RESONANT GROUP DELAY OF A SILICON RACETRACK AND ITS SIGN CHANGE AT CRITICAL COUPLING

1. Model and conventions

Fields vary as exp(−iωτ′), where τ′ is time. A racetrack couples to one bus waveguide. The coupler is lossless, with real through amplitude t and cross amplitude iκ, where t² + κ² = 1. One turn multiplies the field by a·exp(iφ), with φ = ωT_R + constant. Take 0 < t < 1 and 0 < a < 1. Across one resonance t, a and T_R are independent of ω.

For unit input, let C be the field that enters the ring from the coupler:

C = iκ + t a e^{iφ} C
H = t + iκ a e^{iφ} C

Eliminating C and using t² + κ² = 1 gives

H = (t − a e^{iφ}) / (1 − t a e^{iφ}).

The group delay, referred to the coupler and without the delay of the bus, is τ = d(arg H)/dω = T_R Im[(dH/dφ)/H]. At resonance e^{iφ} = 1, so

τ = T_R [a/(a − t) + a t/(1 − a t)]
  = T_R a(1 − t²) / [(a − t)(1 − a t)].   (1)

All factors except a − t are positive. Hence τ > 0 for t < a (overcoupled) and τ < 0 for t > a (undercoupled). At t = a the output vanishes on resonance and its phase is undefined. For a → 1 at fixed t, (1) becomes T_R(1 + t)/(1 − t).

2. The inverse problem

A heater changes the coupler of the racetrack. At each heater power P the laser is reset to the resonance, and two quantities are read: the power transmission M = |H|² and the delay τ. The values below are made for this exercise and rounded as data are.

P (mW) | M | τ (ps)
2 | 0.225 | −160
6 | 0.073 | −342
18 | 0.046 | +444
22 | 0.105 | +274

Standard errors: σ_M = 0.001 and σ_τ = 3 ps for every reading.
Free spectral range: F = 250 GHz, with standard error σ_F = 0.5 GHz.
Length of the closed path: L = 0.3 mm, taken as exact, as is P.

All errors are independent. The heater leaves a and T_R unchanged.

Define q = √[(1 − t)/(1 + t)]. The assumed tuning law is linear:

q = q_c [1 + (P − P_c)/P_s],

where q_c is the value of q at t = a. Wanted: the turn amplitude a, the critical power P_c and the tuning scale P_s, with their errors.

3. Separating loss from coupling

Define s = (a − t)/(1 − a t). Then M = s², and by (1) s has the sign of τ. Thus s = −√M in the first two rows and s = +√M in the last two. Exchanging a and t reverses s but leaves M unchanged, so M alone cannot tell which of the two amplitudes is the larger.

Solve for t: t = (a − s)/(1 − a s). Then

a − t = s(1 − a²)/(1 − a s)
1 − a t = (1 − a²)/(1 − a s)
1 − t² = (1 − a²)(1 − s²)/(1 − a s)².

Inserted in (1), these give τ = T_R a(1 − s²)/[s(1 − a²)]. Therefore

G ≡ |τ|√M/(1 − M) = T_R a/(1 − a²).   (2)

The right side contains no t: every heater setting must return the same G.

Adjacent resonances differ by 2π in φ, so T_R = 1/F. Write a = e^{−x}. Then a/(1 − a²) = 1/(2 sinh x), and

x = arsinh[1/(2FG)].   (3)

For the coupling, the definition of s gives

(1 + s)/(1 − s) = (1 + a)(1 − t)/[(1 − a)(1 + t)] = (q/q_c)².

Hence ρ ≡ √[(1 + s)/(1 − s)] = q/q_c. The tuning law becomes a straight line, ρ = 1 + (P − P_c)/P_s, which needs neither a nor F.

4. How errors carry through

All propagation is to first order.

Loss. From (2), ∂ln G/∂ln|τ| = 1 and ∂ln G/∂M = (1 + M)/[2M(1 − M)]. For setting j,

σ_j = G_j √{(σ_τ/τ_j)² + [(1 + M_j)σ_M/(2M_j(1 − M_j))]²}.

With weights w_j = 1/σ_j², held fixed in the propagation, the mean is Ḡ = Σw_jG_j/Σw_j and its error is σ_G = 1/√Σw_j. Differentiating (3) gives dx = −tanh x (dG/G + dF/F), so

σ_x = tanh x √[(σ_G/Ḡ)² + (σ_F/F)²],  σ_a = a σ_x.

Coupling. Since dρ/ds = ρ/(1 − s²) and ds/dM = 1/(2s),

σ_ρj = ρ_j σ_M / [2√M_j (1 − M_j)].

Fit the line by unweighted least squares. Let P̄ and ρ̄ be the means over the four settings, u_j = P_j − P̄ and S = Σu_j². The slope is b = Σu_jρ_j/S, and

P_s = 1/b,  P_c = P̄ + (1 − ρ̄)/b.

Small changes δρ_j shift ρ̄ by Σδρ_j/4 and b by Σu_jδρ_j/S. Hence

δP_c = −P_s Σ[1/4 + (P_c − P̄)u_j/S] δρ_j
δP_s = −P_s² Σ(u_j/S) δρ_j.

Replacing each sum by the root of the sum of squares, with σ_ρj for δρ_j, gives the standard errors. The readings M_j enter both G and ρ, so the errors of a are correlated with those of P_c and P_s. The errors quoted below are those of each parameter by itself.

5. Numbers

P (mW) | G (ps) | ρ
2 | 97.9 ± 1.9 | 0.5971 ± 0.0008
6 | 99.7 ± 1.2 | 0.7580 ± 0.0015
18 | 99.8 ± 1.4 | 1.2434 ± 0.0030
22 | 99.2 ± 1.2 | 1.3996 ± 0.0024

The four G values agree: Σ(G_j − Ḡ)²/σ_j² = 0.79, which is below the 3 degrees of freedom. Their mean is Ḡ = 99.3 ± 0.7 ps. Results:

x = 0.02013 ± 0.00014
a = 0.9801 ± 0.0001
P_c = 12.01 ± 0.03 mW
P_s = 24.87 ± 0.07 mW

The power attenuation coefficient is 2x/L, equivalent to 5.83 ± 0.04 dB/cm. At critical coupling t = a, so the coupler then transfers the power fraction κ² = 1 − a² = 0.0395.

Return check at P = 22 mW: the fitted line gives q, then t = (1 − q²)/(1 + q²) = 0.9612. Equation (1) returns τ = 273.0 ps, which differs from the reading by less than σ_τ.

6. The sign change along the heater sweep

With s = (ρ² − 1)/(ρ² + 1), the delay is

τ = G · 4ρ²/(ρ⁴ − 1).

Put ρ = 1 + ε, where ε = (P − P_c)/P_s. For ε → 0 the leading term is G/ε, so

τ ≃ G P_s/(P − P_c),  with ḠP_s = 2.47 ns·mW.

As P rises towards P_c the delay tends to −∞; as P falls towards P_c from above it tends to +∞. The sign change is a pole of the delay, at the power where the resonant transmission is zero.

The plot below shows the reciprocal delay 1/τ against heater power, from the full expression and from its leading term, with G = Ḡ = 99.3 ps, P_c = 12.01 mW and P_s = 24.87 mW held fixed. Both curves pass through zero at P_c, which is the pole of τ, and the four readings lie close to the full curve. Away from P_c the straight line of the leading term runs above the full curve on both sides, so it overestimates |τ| below P_c and underestimates it above.

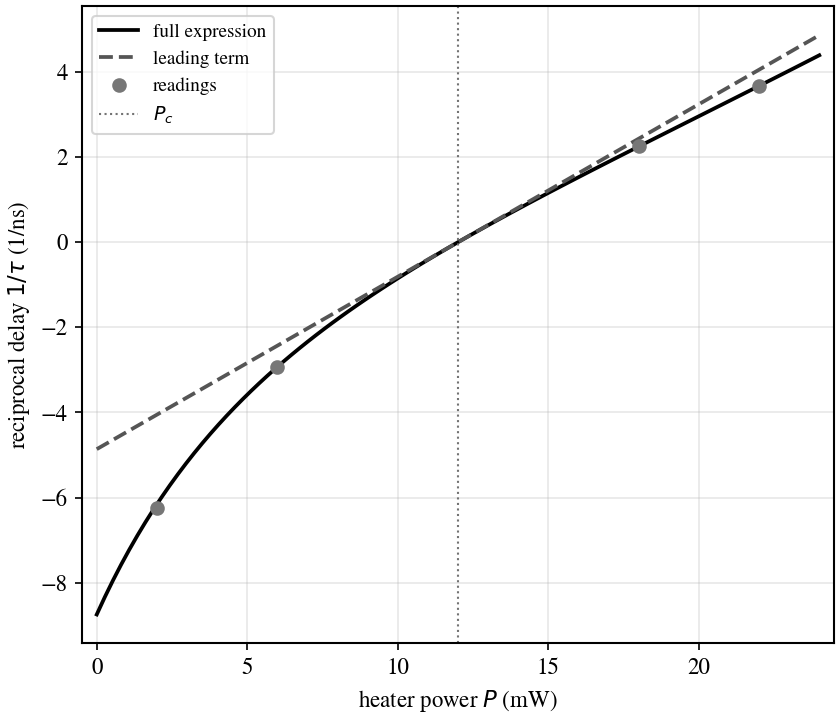

